\section*{Separating strain from doping when the G line is split}

\subsection*{Problem}

A model two-dimensional channel has the honeycomb lattice of graphene, with two identical atoms per cell. Its doubly degenerate in-plane optical mode at zero wavevector, the $E_{2g}$ mode, gives the Raman line G. A second Raman band is called 2D. Frequencies are quoted as wavenumbers and written $\omega$.

The sheet carries a homogeneous strain with principal values $\varepsilon_l>\varepsilon_t$, positive for stretching, and an unknown doping. The direction of the $l$ axis is known. The model parameters are all assumed:
\begin{itemize}
\item unstrained, undoped positions $\omega_0=1580\ \mathrm{cm^{-1}}$ for G and $\omega_{2D}^0=2680\ \mathrm{cm^{-1}}$ for 2D;
\item Gr\"uneisen parameter $\gamma=2$ and shear parameter $\beta=1$ of the G mode, both defined in Step 1;
\item slopes in the plot of $\omega_{2D}$ against the mean G position: $s=2.2$ for strain and $r=0.7$ for doping.
\end{itemize}

The readings are $\omega_+=1576.1\ \mathrm{cm^{-1}}$ and $\omega_-=1566.6\ \mathrm{cm^{-1}}$ for the two G components, and $\omega_{2D}=2655.0\ \mathrm{cm^{-1}}$. The last is the band centroid, averaged over all joint rotations of polariser and analyser.

Angles are counted counterclockwise in one fixed view of the sheet. The $l$ axis lies at $\varphi=10^\circ$ from a zigzag row, which is a lattice direction perpendicular to a bond. The incident linear polarisation lies at $\theta_{\rm in}=20^\circ$ from the $l$ axis.

Find (a) the strain and doping parts of the mean G shift, (b) both principal strains, (c) the shares of the two components in the G intensity for a parallel analyser, and the analyser angle that extinguishes the lower component.

Premises: responses are linear in strain and doping, their effects add, and the Raman amplitude is that of the unperturbed crystal.

\subsection*{Step 1. How strain enters the mode}

Let $\mathbf u$ be the displacement of one sublattice relative to the other. The squared frequencies are the eigenvalues of a real symmetric $2\times2$ matrix $D$, expressed in squared wavenumbers.

\textbf{Predict:} how many independent constants link $D$ to the strain at first order?

Split each symmetric matrix into its trace and its traceless part. Under a rotation by $\alpha$, the complex number $q=(\varepsilon_{xx}-\varepsilon_{yy})/2+i\varepsilon_{xy}$ acquires the factor $e^{2i\alpha}$, and so does its counterpart $d$ built from $D$. The lattice has the rotation $\alpha=2\pi/3$. It forbids a link between a trace and a traceless part, and also a term $d\propto q^*$, because the phase factors differ. What remains is trace to trace and $d\propto q$. A mirror along a bond conjugates both $d$ and $q$, so the latter coefficient is real. Two constants survive, and they define $\gamma$ and $\beta$:
\begin{equation}
D=\omega_0^2\left[(1-2\gamma\,\mathrm{tr}\,\varepsilon)\,\mathbb 1-2\beta\left(\varepsilon-\tfrac12\,\mathrm{tr}\,\varepsilon\;\mathbb 1\right)\right].
\end{equation}

The matrix $D$ is diagonal in the strain axes. For $\mathbf u$ along $l$ its eigenvalue is $\omega_0^2[1-2\gamma(\varepsilon_l+\varepsilon_t)-\beta(\varepsilon_l-\varepsilon_t)]$. For $\mathbf u$ along $t$ the last sign is reversed. With $\delta\omega=\delta(\omega^2)/(2\omega_0)$,
\begin{equation}
\Delta\omega_\pm=-\omega_0\gamma(\varepsilon_l+\varepsilon_t)\pm\tfrac12\omega_0\beta(\varepsilon_l-\varepsilon_t).
\end{equation}
Since $\beta>0$ here, the upper component vibrates along $t$ and the lower one along $l$.

\subsection*{Step 2. Which G position belongs in the plot?}

\textbf{Predict:} should you plot $\omega_+$, $\omega_-$ or their mean?

Take the mean. The splitting cancels in it, which leaves a shift proportional to $\varepsilon_l+\varepsilon_t$. The rotation-averaged 2D centroid is a scalar, so the same threefold symmetry makes its linear strain shift proportional to $\varepsilon_l+\varepsilon_t$ too. Strain therefore moves the point along a straight line, whatever the ratio $\varepsilon_t/\varepsilon_l$.

Doping is a scalar perturbation. By the argument of Step 1 it adds a multiple of $\mathbb 1$ to $D$, shifts both G components equally and leaves their splitting unchanged.

Let $x_s$ and $x_n$ be the strain and doping parts of the mean G shift $X$, and let $Y$ be the 2D shift. Then
\begin{equation}
X=x_s+x_n,\qquad Y=s\,x_s+r\,x_n .
\end{equation}
For $s\ne r$ the solution is
\begin{equation}
x_s=\frac{Y-rX}{s-r},\qquad x_n=\frac{sX-Y}{s-r}.
\end{equation}

The readings give
\begin{equation}
\begin{aligned}
X&=\tfrac12(1576.1+1566.6)\ \mathrm{cm^{-1}}-1580\ \mathrm{cm^{-1}}=-8.65\ \mathrm{cm^{-1}},\\
Y&=2655.0\ \mathrm{cm^{-1}}-2680\ \mathrm{cm^{-1}}=-25.00\ \mathrm{cm^{-1}}.
\end{aligned}
\end{equation}
Hence
\begin{equation}
x_s=-12.63\ \mathrm{cm^{-1}},\qquad x_n=3.98\ \mathrm{cm^{-1}}.
\end{equation}
Strain lowers the mean G position and doping raises it. This answers (a).

The plot below shows $\omega_{2D}$ against the mean G position, with a strain line of slope $s=2.2$ through the unstrained, undoped point and a doping line of slope $r=0.7$ through the reading. The lines cross at a mean G position of $1567.37\ \mathrm{cm^{-1}}$: strain leads from the unstrained, undoped point down to the crossing, and doping leads from there up to the reading.

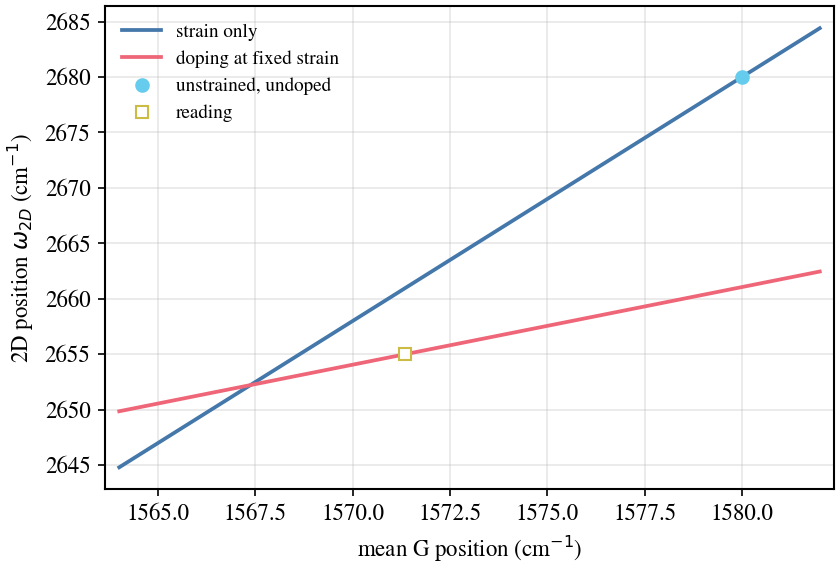

\subsection*{Step 3. Two principal strains}

\textbf{Predict:} is a Poisson ratio needed to find $\varepsilon_t$?

No. The plot supplies the sum of the principal strains and the splitting supplies their difference:
\begin{equation}
\begin{aligned}
\varepsilon_l+\varepsilon_t&=-\frac{x_s}{\omega_0\gamma}
=\frac{12.63\ \mathrm{cm^{-1}}}{1580\ \mathrm{cm^{-1}}\times 2}=0.400\,\%,\\
\varepsilon_l-\varepsilon_t&=\frac{\omega_+-\omega_-}{\omega_0\beta}
=\frac{9.50\ \mathrm{cm^{-1}}}{1580\ \mathrm{cm^{-1}}\times 1}=0.601\,\%.
\end{aligned}
\end{equation}
Half the sum and half the difference of these lines give (b):
\begin{equation}
\varepsilon_l=0.500\,\%,\qquad \varepsilon_t=-0.101\,\%.
\end{equation}
The sheet is stretched along $l$ and contracted along $t$.

\subsection*{Step 4. Polarisation of the components}

The Raman amplitude is linear in the incident polarisation, the detected polarisation and $\mathbf u$. Let their angles from a bond be $\theta'_{\rm in}$, $\theta'_{\rm out}$ and $\theta'_u$. The amplitude is then a sum of terms $e^{i(\pm\theta'_{\rm in}\pm\theta'_{\rm out}\pm\theta'_u)}$.

\textbf{Predict:} which sign combinations survive a rotation by $2\pi/3$?

A term whose signs add to $m$ acquires the factor $e^{2\pi i m/3}$. The possible values are $m=\pm1,\pm3$, and invariance leaves $m=\pm3$. The mirror along the bond reverses all three angles, so the two remaining coefficients are equal. The amplitude is thus proportional to $\cos(\theta'_{\rm in}+\theta'_{\rm out}+\theta'_u)$.

Now count angles from the $l$ axis. A bond lies at $\pi/2-\varphi$ from it, so each primed angle equals $\theta-\pi/2+\varphi$, and the amplitude becomes proportional to $-\sin(\theta_{\rm in}+\theta_{\rm out}+\theta_u+3\varphi)$. With $\theta_u=\pi/2$ for the upper component and $\theta_u=0$ for the lower one,
\begin{equation}
I_+\propto\cos^2(\theta_{\rm in}+\theta_{\rm out}+3\varphi),\qquad
I_-\propto\sin^2(\theta_{\rm in}+\theta_{\rm out}+3\varphi),
\end{equation}
with a common prefactor. Their sum does not depend on the angles.

For a parallel analyser, $\theta_{\rm out}=\theta_{\rm in}$ and the argument is $2\times20^\circ+3\times10^\circ=70.0^\circ$. The shares are
\begin{equation}
\frac{I_+}{I_++I_-}=0.117,\qquad \frac{I_-}{I_++I_-}=0.883.
\end{equation}
The lower component vanishes when the argument is a multiple of $\pi$. The analyser angle between $0$ and $\pi$ that achieves this is
\begin{equation}
\theta_{\rm out}=\pi-\theta_{\rm in}-3\varphi=130^\circ .
\end{equation}
This completes (c).

\subsection*{Step 5. Check yourself}

\textbf{Predict:} if you ignored doping and assigned all of $X$ to strain, would $\varepsilon_l+\varepsilon_t$ come out too large or too small?

It would be $-X/(\omega_0\gamma)=0.274\,\%$ instead of $0.400\,\%$, hence too small: the upward doping shift hides part of the downward strain shift. The difference $\varepsilon_l-\varepsilon_t$ would be unaffected, because doping does not enter the splitting.